# How many photons reveal a void? A three-layer model

A Sn-Ag solder bump of thickness $T$ is modelled as a uniform absorber. A parallel, monochromatic beam sends a Poisson-distributed number of photons, with mean $N_0$, into one pixel. Photons that are not absorbed travel straight on, and the detector counts every one of them. An empty void fills the pixel's width and has length $h$ along the beam.

The photon energy sets the attenuation coefficient $\mu$, which is taken to be continuously tunable over the range needed. The background is known: the mean count $B$ of a void-free pixel is given without error. The signal-to-noise ratio $k$ is defined as the mean count change caused by the void, divided by the standard deviation of the void-free count.

## Step 1: Build the model

Split the bump into three equal layers, each transmitting a fraction $t=e^{-\mu h}$, with $0<t<1$. The void replaces one layer.

**Predict:** what are the mean counts without and with the void?

Three layers absorb in the first case and two in the second:

$$B=N_0t^3,\qquad V=N_0t^2 .$$

Independent absorption of Poisson photons leaves a Poisson count, so the void-free variance is $B$. Hence

$$k^2=\frac{(V-B)^2}{B}=N_0\,t(1-t)^2,\qquad N_0=\frac{k^2}{t(1-t)^2}.$$

## Step 2: Find the best attenuation

**Predict:** what happens to $N_0$ as $t\to0$ and as $t\to1$?

It diverges at both ends. For $t\to0$ too few photons get through; for $t\to1$ the void changes the count too little. The optimum lies between, where

$$\frac{d}{dt}\left[t(1-t)^2\right]=(1-t)(1-3t)=0 .$$

Thus $t=1/3$, and

$$\mu T=3\ln 3,\qquad N_{0,\min}=\frac{27}{4}k^2 .$$

For $k=$ 5, this gives $\mu T=$ 3.30 and 168.8 incident photons. The mean count is 6.25 without the void and 18.8 with it. The difference is 5.0 standard deviations, as required.

Three is the smallest number of layers with such an optimum. With one or two layers, $k^2/N_0$ is $(1-t)^2/t$ or $(1-t)^2$. Both decrease throughout $0<t<1$, so neither has a maximum inside the interval.

## Step 3: Let the void shrink

Now let $M=T/h$ be any number greater than 2. The void-free transmission is $t^M=e^{-\mu T}$, and the same steps give

$$N_0=\frac{k^2}{t^{M-2}(1-t)^2}=\frac{k^2e^{\mu T}}{(e^{\mu h}-1)^2}.$$

**Predict:** what replaces the denominator when $\mu h\to0$ at fixed $\mu T$?

Since $(e^{\mu h}-1)/(\mu h)\to1$, the leading form is the general small-void statement:

$$N_0\simeq\frac{k^2e^{\mu T}}{(\mu h)^2}.$$

At fixed $T$, $h$ and $k$, its logarithm has the derivative

$$\frac{d\ln N_0}{d\mu}=T-\frac{2}{\mu}.$$

This is negative below $\mu=2/T$ and positive above it. The minimum is therefore at

$$\mu T=2,\qquad N_{0,\min}\simeq\frac{e^2k^2}{4}\left(\frac{T}{h}\right)^2 .$$

For a bump with $T=$ 60 µm, the energy should make the attenuation length $1/\mu$ equal to 30 µm.

## Step 4: Compare the two statements

For finite $M$, the derivative of $\ln[t^{M-2}(1-t)^2]$ is

$$\frac{M-2}{t}-\frac{2}{1-t}.$$

It changes from positive to negative at $t=1-2/M$. The finite-void optimum is therefore

$$\mu T=-M\ln\left(1-\frac2M\right),\qquad N_{0,\min}=\frac{k^2M^2}{4}\left(\frac{M}{M-2}\right)^{M-2}.$$

**Predict:** does a finite void call for more or less attenuation than $\mu T=2$?

More: the logarithm's series gives $\mu T=2+2/M+\cdots$, with every term positive. As $M\to\infty$, $\mu T\to2$ and $[M/(M-2)]^{M-2}\to e^2$, which recovers the small-void minimum.

The scaled photon number $N_0h^2/(k^2T^2)$ is plotted against $\mu T$ for fixed $M=3$ and $M=$ 20, together with the small-void form. The minimum lies at $\mu T=$ 3.30 for $M=3$ and moves towards $\mu T=2$ as the void shrinks. The small-void form lies above both finite-void curves throughout the plotted range.

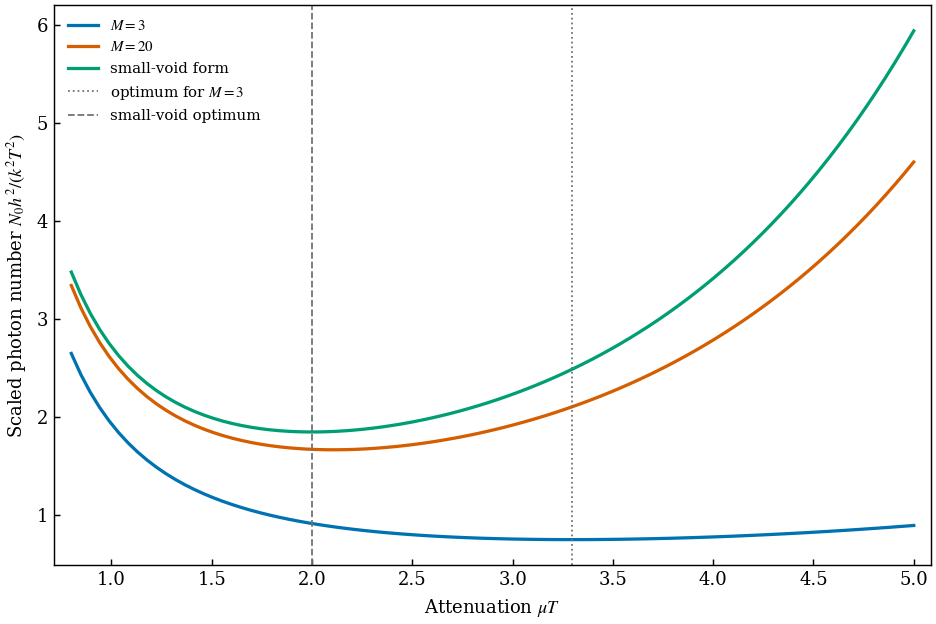

The table uses the same bump thickness and $k$. Here $N_{\min}$ is the finite-void minimum. Ratio A is the finite-void requirement at $\mu T=2$ divided by $N_{\min}$. Ratio B is the small-void minimum divided by $N_{\min}$.

| $h$ (µm) | $M$ | Optimum $\mu T$ | $N_{\min}$ | Ratio A | Ratio B |
|---|---|---|---|---|---|
| 20 | 3 | 3.30 | 169 | 1.2187 | 2.4630 |
| 3 | 20 | 2.11 | 1.67 × 10⁴ | 1.0027 | 1.1091 |
| 0.6 | 100 | 2.02 | 4.53 × 10⁵ | 1.0001 | 1.0203 |

Ratio A is the cost of using the small-void energy rule. Ratio B shows how far the small-void formula overestimates the minimum photon number. Both decrease towards 1 down the table.

**Predict:** in the small-void limit, what does halving $h$ cost at fixed $T$ and $k$?

The best value $\mu T=2$ stays put, while $N_{0,\min}\propto h^{-2}$ rises fourfold.